# Appendix: Selectivity that a detection limit can certify

**Conventions.** After a given number of deposition cycles, $h_G>0$ is the mean thickness of the deposit on the growth area and $h_N\ge 0$ that on the non-growth area. Mean thickness is deposit volume divided by substrate area, so it is defined for islands as well as for closed films. Both deposits are taken to have the same composition and density. The selectivity is

$$S=\frac{h_G-h_N}{h_G+h_N}.$$

It equals 1 for a bare non-growth area and 0 for equal deposits. The thickness $h_G$ is treated as known.

## Problem 1. Selectivity as a function of the unwanted deposit

Show that, at fixed $h_G$, $S$ falls strictly as $h_N$ rises. Express the ratio $r=h_N/h_G$ through $S$.

**Solution.** The quotient rule gives

$$\frac{\partial S}{\partial h_N}=\frac{-(h_G+h_N)-(h_G-h_N)}{(h_G+h_N)^2}=-\frac{2h_G}{(h_G+h_N)^2}<0 .$$

Division of numerator and denominator by $h_G$ gives $S=(1-r)/(1+r)$. Hence $S+Sr=1-r$, and

$$r=\frac{1-S}{1+S}.$$

An upper bound on $h_N$ is therefore a lower bound on $S$.

## Problem 2. What a null reading proves

A measurement on the non-growth area shows no signal, and this establishes $0\le h_N\le L$ with $L>0$. It gives no further information on $h_N$. Find the largest lower bound on $S$ that follows.

**Solution.** By Problem 1, the smallest $S$ on the interval $0\le h_N\le L$ lies at its upper end, $h_N=L$. Therefore

$$S\ \ge\ S_{\min}=\frac{h_G-L}{h_G+L}.$$

The value $h_N=L$ is compatible with the data and gives $S=S_{\min}$, so no larger lower bound follows. The value $h_N=0$ is compatible too, so the data leave the whole range $S_{\min}\le S\le 1$ open. A null reading thus does not establish $S=1$. If $h_G\le L$, then $S_{\min}\le 0$, and the reading does not even prove that the growth area received more material.

## Problem 3. The growth needed for a target

A selectivity of at least $S^*$, with $0\le S^*<1$, is to be certified by a null reading with the bound $L$. Which $h_G$ is needed?

**Solution.** The target is certified if and only if $S_{\min}\ge S^*$. Multiplication by the positive sum $h_G+L$ gives

$$h_G-L\ge S^*(h_G+L)\quad\Longleftrightarrow\quad h_G(1-S^*)\ge L(1+S^*).$$

Since $1-S^*>0$,

$$\boxed{\,h_G\ \ge\ L\,\frac{1+S^*}{1-S^*}\,}$$

Adding $L$ to both sides turns this into $h_G+L\ge 2L/(1-S^*)$. At fixed $L$, a tenfold smaller $1-S^*$ thus requires a tenfold larger $h_G+L$. The target $S^*=1$ would require $0\ge 2L$, which contradicts $L>0$.

The null reading and $h_G$ must belong to the same number of cycles, because $S$ compares the two areas after the same process. A null reading taken earlier does not bound the $h_N$ present after further cycles.

## Problem 4. The signal that a null reading excludes

In X-ray photoelectron spectroscopy (XPS), a window around a line of the deposited metal collects counts from the non-growth area. Their mean is $b+x$, where $b$ is the background and $x$ the signal of the deposit. A reference surface free of the metal gives counts of mean $b$ in the same window and time. The two counts are independent, have Poisson variances, and are treated as normally distributed. The deposit is taken to leave $b$ unchanged, and $b$ is taken as known when the threshold is set.

The reading is called null if the net count $n$, the difference of the two counts, does not exceed a threshold $x_c$. A metal-free surface shall exceed $x_c$ with probability $\varepsilon<1/2$. Find the signal $x_D$ that gives a null reading with the same probability $\varepsilon$.

**Solution.** The net count has mean $x$ and variance $(b+x)+b=x+\sigma_0^2$, with $\sigma_0^2=2b$. Let $z>0$ be the number that a standard normal variable exceeds with probability $\varepsilon$:

$$\tfrac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right)=\varepsilon .$$

The condition at $x=0$ gives $x_c=z\sigma_0$. At $x=x_D$ the threshold must lie $z$ standard deviations below the mean:

$$x_D-z\sigma_0=z\sqrt{x_D+\sigma_0^2}.$$

Squaring gives $x_D^2-2z\sigma_0x_D=z^2x_D$. The root $x_D=0$ makes the left side of the unsquared equation negative and is discarded. The other root is

$$x_D=z^2+2z\sigma_0 .$$

For $x>x_D$ the distance of the mean from the threshold, in standard deviations, is $q(x)=(x-z\sigma_0)/\sqrt{x+\sigma_0^2}$. Its logarithmic derivative is

$$\frac{1}{x-z\sigma_0}-\frac{1}{2(x+\sigma_0^2)}>0,$$

because $0<x-z\sigma_0<2(x+\sigma_0^2)$. So every signal above $x_D$ yields a null reading with probability below $\varepsilon$.

The excluded signal is $x_D$, not the threshold $x_c$. A deposit with $x=x_c$ has its mean net count at the threshold and gives a null reading with probability $1/2$.

The rule "after a null reading, state $x\le x_D$" therefore produces a false statement with probability below $\varepsilon$, whatever the true $x$. This is a property of the rule over repeated measurements. It is not the probability that $x>x_D$ once a null reading has been obtained.

## Problem 5. From excluded signal to mean thickness

Photoelectrons are collected along the surface normal and travel in straight lines. Their attenuation length in the deposit is $\lambda$, and the X-ray intensity is uniform through the deposit. The analysed area is taken to have the same mean thickness $h_N$ of deposit as the whole non-growth area. A thick closed film gives $N_\infty$ signal counts in the same time. Find the bound $L$ on the mean thickness (a) for a film of uniform thickness and (b) for any deposit whose local height nowhere exceeds $H$.

**Solution.** A column of height $h$ contributes, per unit area and relative to the thick film,

$$\int_0^{h}e^{-u/\lambda}\,\frac{du}{\lambda}=1-e^{-h/\lambda}.$$

(a) For a uniform film, $x=N_\infty(1-e^{-h_N/\lambda})$. This rises with $h_N$, so for $x_D<N_\infty$ the exclusion of $x>x_D$ gives

$$L_{\rm flat}=-\lambda\ln\!\left(1-\frac{x_D}{N_\infty}\right).$$

(b) The function $1-e^{-h/\lambda}$ is concave in $h$, so for $0\le h\le H$ it lies on or above its chord:

$$1-e^{-h/\lambda}\ \ge\ \frac{h}{H}\left(1-e^{-H/\lambda}\right).$$

Averaging over the analysed area, whose mean thickness is $h_N$, replaces $h$ on the right by $h_N$. Hence

$$x\ge \frac{N_\infty h_N}{\Gamma},\qquad \Gamma=\frac{H}{1-e^{-H/\lambda}},$$

and the exclusion of $x>x_D$ gives

$$L=\Gamma\,\frac{x_D}{N_\infty}.$$

Equality holds for islands that all have height $H$ with bare surface between them. In that case the upper parts of the islands screen the lower parts, and the same mean thickness gives less signal than a uniform film.

Since $\Gamma>H$, the bound $L$ grows without limit as $H$ does. A bound on the mean thickness therefore needs a premise about the height of the deposit as well as the null reading.

## Problem 6. Search for Hf on H-terminated Si after HfO₂ growth

HfO₂ has been deposited to $h_G$ = 5 nm on the growth area. The H-terminated Si beside it is the non-growth area. XPS with an acquisition time of $t$ = 60 s gives a null reading for Hf at $\varepsilon$ = 0.05, and the analysed spot lies wholly on the H-terminated Si. The mean thickness of the deposit on this spot is taken to equal that on the whole non-growth area.

The model uses these assumed parameters: attenuation length $\lambda$ = 2 nm, thick-film signal rate $\rho_\infty$ = 2000 counts per second, background rate $\rho_b$ = 500 counts per second, and greatest deposit height $H$ = 4 nm.

(a) Which selectivity is certified? (b) Which $h_G$ do other targets need? (c) Which acquisition time would certify $S^*$ = 0.99 at the present $h_G$?

**Solution.** (a) The chosen $\varepsilon$ gives $z$ = 1.645. With $b=\rho_bt$ and $N_\infty=\rho_\infty t$, the standard deviation at zero signal is $\sigma_0$ = 245 counts. The threshold is $x_c$ = 403 counts, and the excluded signal is $x_D$ = 809 counts, against $N_\infty$ = 1.20 × 10⁵ counts.

| Premise on the deposit | $L$ (nm) | $S_{\min}$ |
|---|---|---|
| uniform film | 0.0135 | 0.9946 |
| heights up to $H$ | 0.0312 | 0.9876 |

The same null reading certifies $S^*$ = 0.99 if the deposit is known to be uniform, and fails to certify it if islands up to the height $H$ are admitted.

(b) The boxed condition of Problem 3 gives the least growth for each target, provided that the reading is still null after that growth:

| $S^*$ | $h_G$ needed, uniform film (nm) | $h_G$ needed, heights up to $H$ (nm) |
|---|---|---|
| 0.9 | 0.257 | 0.592 |
| 0.99 | 2.69 | 6.20 |
| 0.999 | 27.0 | 62.3 |

(c) With islands admitted, the bound must satisfy $L\le h_G(1-S^*)/(1+S^*)$. Inserting $L=\Gamma x_D/(\rho_\infty t)$ and $x_D=z^2+2z\sqrt{2\rho_bt}$ gives

$$z^2+2z\sqrt{2\rho_b t}\ \le\ \kappa t,\qquad \kappa=\frac{\rho_\infty h_G}{\Gamma}\,\frac{1-S^*}{1+S^*}.$$

This is a quadratic inequality in $\sqrt t$. Its positive root sets the least time,

$$t_{\min}=\frac{z^2}{\kappa^2}\left(\sqrt{2\rho_b}+\sqrt{2\rho_b+\kappa}\right)^2 ,$$

and every longer time satisfies it as well. Here $\kappa$ = 10.9 counts per second and $t_{\min}$ = 92.2 s. A null reading in an acquisition of at least this length certifies $S\ge S^*$ for the existing film, without further growth. These numbers belong to the model with its assumed parameters, and the certificate carries the error probability $\varepsilon$ of the rule in Problem 4.

Acquisition time $t$ is varied in the plot of $S_{\min}$ for a null reading, with $h_G$ = 5 nm, $\lambda$ = 2 nm, $H$ = 4 nm, $\varepsilon$ = 0.05, and the rates $\rho_\infty$ = 2000 and $\rho_b$ = 500 counts per second held fixed. Both curves rise with $t$, ever more slowly, and the one for a uniform film lies above the one for heights up to $H$ throughout. The lower curve reaches the target $S^*$ = 0.99 only at $t_{\min}$, whereas the upper one crosses it much earlier.

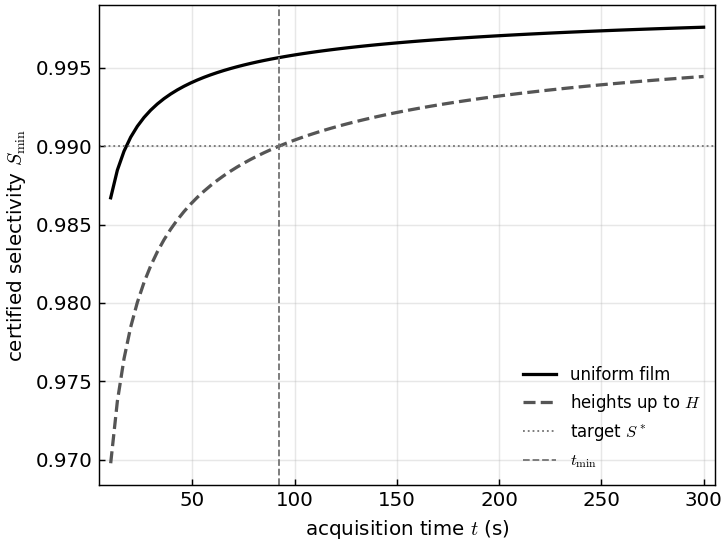

